# Output noise of a feedback transconductor: a chain of problems

I want the noise voltage that a single-stage transconductor leaves on its load when a capacitor network closes the loop around it. The circuit I have in mind is the residue amplifier of a pipelined converter, with a gain of two.

**Conventions.** Spectral densities are one-sided: a density $S(f)$ contributes $\int_0^\infty S\,df$ to the mean square. "Noise power" means the mean-square voltage $\overline{v^2}$, in V². The transconductor draws a current $g_m v_x$ out of its output node when its input sits at $v_x$, so it inverts. All of its noise is one white current of density

$$S_i = 4kT\gamma g_m$$

injected into the output node, where the number $\gamma$ collects the contributions of all its devices. Switches and reference sources are noiseless, and the circuit is linear and single-ended. I therefore count the noise the transconductor makes during amplification, separately from any noise stored during sampling.

## Problem 1. The gain and the feedback factor

Two capacitors $C_s$ and $C_f$ share a plate at the amplifier input, node X. A parasitic $C_p$ connects X to ground. While sampling, X is held at ground and the two far plates are at $v_{in}$. Then X is released, the far plate of $C_s$ goes to a reference $V_r$, and the far plate of $C_f$ goes to the output $v_o$. Find the settled output, and find how much of a change in $v_o$ arrives at X.

**Solution.** After its release X has no conducting path, so its charge is conserved. The charge trapped at the end of sampling is

$$q_X = -(C_s+C_f)\,v_{in},$$

with no share from $C_p$, which had zero volts across it. During amplification the same charge reads

$$q_X = C_s(v_x-V_r)+C_f(v_x-v_o)+C_p v_x .$$

I equate the two and solve for the output:

$$v_o=\Big(1+\frac{C_s}{C_f}\Big)v_{in}-\frac{C_s}{C_f}V_r+\frac{C_f+C_s+C_p}{C_f}\,v_x .$$

For a transconductor with infinite output resistance and a capacitive load, a settled output means zero capacitor current, hence $g_m v_x=0$ and $v_x=0$. With $C_s=C_f$ the settled output is

$$v_o = 2v_{in}-V_r ,$$

which is the gain of two. The parasitic has dropped out of it.

For changes at fixed $v_{in}$, $V_r$ and $q_X$, the same equation gives

$$\delta v_x=\beta\,\delta v_o,\qquad \beta=\frac{C_f}{C_f+C_s+C_p}.$$

This is the feedback factor. The parasitic does enter here: with $C_s=C_f$, $\beta$ equals $1/2$ for $C_p=0$ and is smaller for any positive $C_p$. So $1/\beta$ and the signal gain are two different quantities as soon as $C_p>0$.

## Problem 2. The impedance that the noise current sees

An external capacitor $C_L$ loads the output. Find the transfer from the noise current $i_n$ to the output voltage $v$, and identify the total load $C$.

**Solution.** I write $v$ and $v_x$ for the noise deviations, and use the complex frequency $s=2\pi i f$. The currents leaving the output node add up to the injected one:

$$sC_L v+sC_f(v-v_x)+g_m v_x=i_n .$$

Problem 1 supplies $v_x=\beta v$. Substituting it,

$$\big[s\,(C_L+(1-\beta)C_f)+\beta g_m\big]v=i_n .$$

The bracket has the form of a capacitor in parallel with a conductance:

$$\frac{v}{i_n}=\frac{1}{\beta g_m+sC},\qquad C=C_L+(1-\beta)C_f .$$

Two readings follow.

- The total load exceeds the external one. The extra term is
$$(1-\beta)C_f=\frac{C_f(C_s+C_p)}{C_f+C_s+C_p},$$
which is $C_f$ in series with $C_s+C_p$. That is the path from the output through the network to ground.
- The loop makes the transconductor look like a conductance $\beta g_m$. A deviation of the output decays with the time constant
$$\tau=\frac{C}{\beta g_m}.$$

The current that passes forward through $C_f$ is contained in this derivation, since I kept the full term $sC_f(v-v_x)$.

## Problem 3. The integrated noise

Integrate the output density over all frequencies.

**Solution.** The output density is $S_i$ times the squared magnitude of the impedance:

$$S_v(f)=\frac{4kT\gamma g_m}{(\beta g_m)^2+(2\pi fC)^2}.$$

I substitute $x=2\pi fC/(\beta g_m)$, so that $df=\beta g_m\,dx/(2\pi C)$:

$$\overline{v^2}=\frac{4kT\gamma g_m}{(\beta g_m)^2}\cdot\frac{\beta g_m}{2\pi C}\int_0^\infty\frac{dx}{1+x^2}.$$

The integral is $\pi/2$. The powers of $g_m$ are $1-2+1=0$, and the result is

$$\boxed{\;\overline{v^2}=\frac{\gamma kT}{\beta C}\;}$$

The transconductance has cancelled. The premises behind this are a white noise current proportional to $g_m$, infinite output resistance, and values of $\gamma$, $\beta$ and $C$ that stay fixed while $g_m$ varies.

To see where $g_m$ went, I split the integral into a height and a width. The density at zero frequency is

$$S_v(0)=\frac{4kT\gamma}{\beta^2 g_m},$$

and the rectangle of that height with the same area has the width

$$B=\frac{\overline{v^2}}{S_v(0)}=\frac{\beta g_m}{4C}.$$

Doubling $g_m$ halves the height and doubles the width.

A check on the prefactor: for $\gamma=\beta=1$ the circuit equation is that of a resistor $1/g_m$ across $C$, with the resistor's thermal noise $4kTg_m$. The formula then gives $\overline{v^2}=kT/C$, or $\tfrac12C\overline{v^2}=\tfrac12kT$, as equipartition demands of a capacitor in thermal equilibrium with a resistor. Compared with that passive case, the feedback transconductor carries the factor $\gamma/\beta$.

## Problem 4. The noise at the end of a finite amplification phase

A residue amplifier gets a limited time $t$. Suppose the noise deviation of the output is zero when amplification starts. Find its mean square at time $t$, and relate the outcome to the settling error.

**Solution.** In the time domain the equation of Problem 2 is

$$C\frac{dv}{dt}=-\beta g_m v+i_n(t).$$

With $v(0)=0$ its solution is

$$v(t)=\frac1C\int_0^t e^{-(t-t')/\tau}\,i_n(t')\,dt' .$$

White noise of one-sided density $S_i$ has the autocorrelation $\tfrac12S_i\,\delta(t-t')$. Squaring and averaging therefore leaves a single integral:

$$\overline{v^2}(t)=\frac{2kT\gamma g_m}{C^2}\int_0^t e^{-2u/\tau}du=\frac{kT\gamma g_m\tau}{C^2}\big(1-e^{-2t/\tau}\big).$$

Inserting $\tau=C/(\beta g_m)$,

$$\overline{v^2}(t)=\frac{\gamma kT}{\beta C}\big(1-e^{-2t/\tau}\big).$$

For $t\to\infty$ I recover the boxed result by a route that never used the frequency integral.

Now the link to settling. An initial deviation of the signal from its final value shrinks by the factor $\varepsilon=e^{-t/\tau}$. The noise power falls short of its final value by the fraction $e^{-2t/\tau}=\varepsilon^2$. An amplifier that has settled to a small $\varepsilon$ has thus built up its noise even more completely.

The time constant also shows what $g_m$ does buy. Eliminating $C=\beta g_m\tau$ from the boxed result gives

$$g_m=\frac{\gamma kT}{\beta^2\,\tau\,\overline{v^2}} .$$

At fixed capacitors $g_m$ sets the speed and leaves the noise alone. At fixed $\tau$ and $\beta$, halving the rms noise takes four times the total load and four times the transconductance.

## Problem 5. A finite output conductance

Let the transconductor have an output conductance $g_o$, and keep the total noise density at $4kT\gamma g_m$. How does the result change?

**Solution.** The conductance adds a current $g_ov$ to those leaving the output node. In the impedance of Problem 2, $\beta g_m$ becomes $\beta g_m+g_o$:

$$\frac{v}{i_n}=\frac1{\beta g_m+g_o+sC}.$$

The integral of Problem 3 runs as before with the new conductance:

$$\overline{v^2}=\frac{4kT\gamma g_m}{4(\beta g_m+g_o)C}=\frac{\gamma kT}{\beta C}\cdot\frac{\beta A_0}{1+\beta A_0},\qquad A_0=\frac{g_m}{g_o}.$$

Here $A_0$ is the low-frequency voltage gain of the unloaded stage. The noise power drops by the fraction $1/(1+\beta A_0)$, because $g_o$ damps the output while the injected noise is held fixed. A dependence on $g_m$ returns through $A_0$ if $g_o$ stays constant, and it vanishes in the limit $\beta A_0\to\infty$.

## Problem 6. The gain-of-two residue amplifier

The amplifier of Problem 1 drives an external load $C_L=$ 1 pF at 300 K. For the rest I take a model stage with assumed parameters: $C_s=C_f=$ 0.5 pF, $C_p=$ 0.1 pF, $\gamma=$ 1.5, $g_m=$ 2 mA/V, and an amplification time of 10 ns. The output conductance is zero until part (d).

(a) Find $\beta$, $C$ and the rms output noise.
(b) Refer the noise to the input, and find the density, the bandwidth and the settling.
(c) Double $g_m$, first at fixed capacitors, then with $C_p$ doubled as well.
(d) Add an assumed output conductance of 0.02 mA/V.

**Solution.**

**(a)** The feedback factor is

$$\beta=\frac{C_f}{2C_f+C_p},$$

which gives $\beta=$ 0.455. The network adds $(1-\beta)C_f=$ 0.273 pF to the external load, so the total load is $C=$ 1.27 pF. The boxed result then yields

$\overline{v^2}=\gamma kT/(\beta C)=$ 1.07 × 10⁻⁸ V²,

**an rms output noise of 104 µV.**

Had I put $\beta=1/2$ and $C=C_L$, I would have found 111 µV. That shortcut makes two errors of opposite sign: leaving out $C_p$ raises $\beta$ and lowers the estimate, while leaving out the network's load raises it. For these values the second error wins.

**(b)** The signal gain is 2, so the same noise referred to $v_{in}$ is half as large, 51.8 µV rms.

The output density at zero frequency is $S_v(0)=$ 6.01 × 10⁻¹⁷ V²/Hz and the noise bandwidth is $B=$ 179 MHz. Their product is the mean square of part (a).

The time constant is $\tau=$ 1.40 ns. In the allotted time a deviation of the signal shrinks to the fraction $\varepsilon=$ 7.9 × 10⁻⁴, and the noise power lacks the fraction $\varepsilon^2=$ 6.2 × 10⁻⁷ of its final value. I can use the fully developed noise of part (a) to that accuracy.

**(c)** At fixed capacitors the noise stays where it was, and $\tau$ halves.

The output noise density $S_v(f)$ is plotted against frequency for the original and the doubled $g_m$, with $C_L=$ 1 pF, $C_s=C_f=$ 0.5 pF, $C_p=$ 0.1 pF, $\gamma=$ 1.5, $T=$ 300 K and zero output conductance. Doubling $g_m$ halves the density at zero frequency, but the curve falls off more slowly and lies above the original one at high frequencies. Over all frequencies the two areas are equal, which is the cancellation of $g_m$ found in Problem 3.

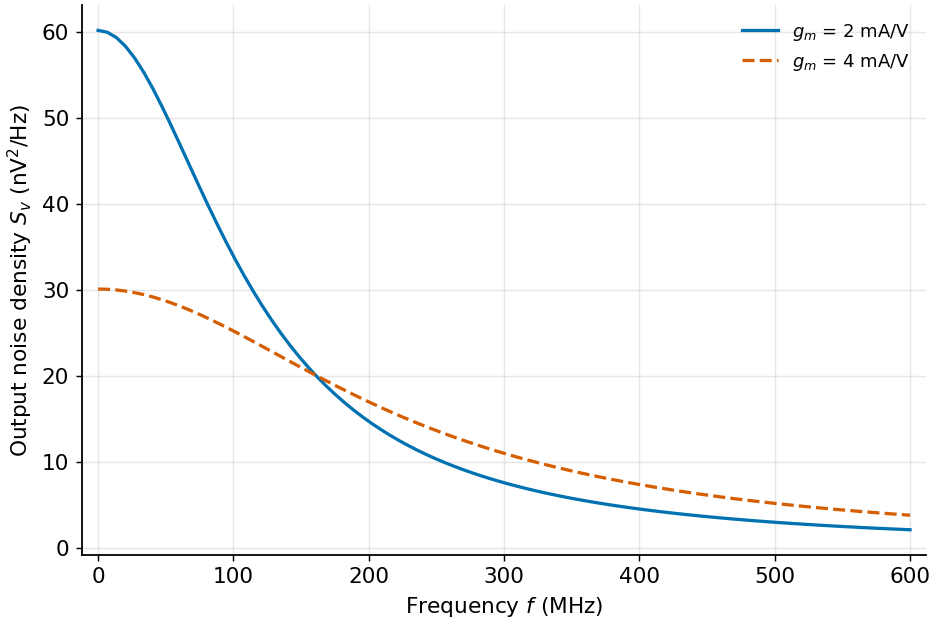

If the larger $g_m$ comes with a larger $C_p$, then $\beta$ falls, and I have to look at the product in the denominator:

$$\beta C=\beta C_L+\beta(1-\beta)C_f,\qquad \frac{d(\beta C)}{d\beta}=C_L+(1-2\beta)C_f .$$

With $C_s=C_f$ I have $\beta\le1/2$, so this derivative is positive. A smaller $\beta$ then means a smaller $\beta C$ and more noise. The three cases compare as follows.

| Case | $g_m$ (mA/V) | $C_p$ (pF) | $\tau$ (ns) | rms output noise (µV) |
|---|---|---|---|---|
| Original stage | 2 | 0.1 | 1.40 | 104 |
| $g_m$ doubled | 4 | 0.1 | 0.700 | 104 |
| $g_m$ and $C_p$ doubled | 4 | 0.200 | 0.775 | 107 |

In the last row the stage is faster than the original, by less than a factor of two, and it is noisier. The added noise comes from the smaller feedback factor: it lowers the product $\beta C$, although the total load $C=C_L+(1-\beta)C_f$ itself rises. The transconductance itself still cancels.

**(d)** The unloaded voltage gain is $A_0=g_m/g_o=$ 100, and $\beta A_0=$ 45.5. Problem 5 multiplies the noise power of part (a) by 0.978, and the rms output noise becomes 103 µV.

For this model stage with its 1 pF external load, the output noise is thus set by $\gamma$, the temperature and the product $\beta C$, with the finite voltage gain entering through the factor $\beta A_0/(1+\beta A_0)$.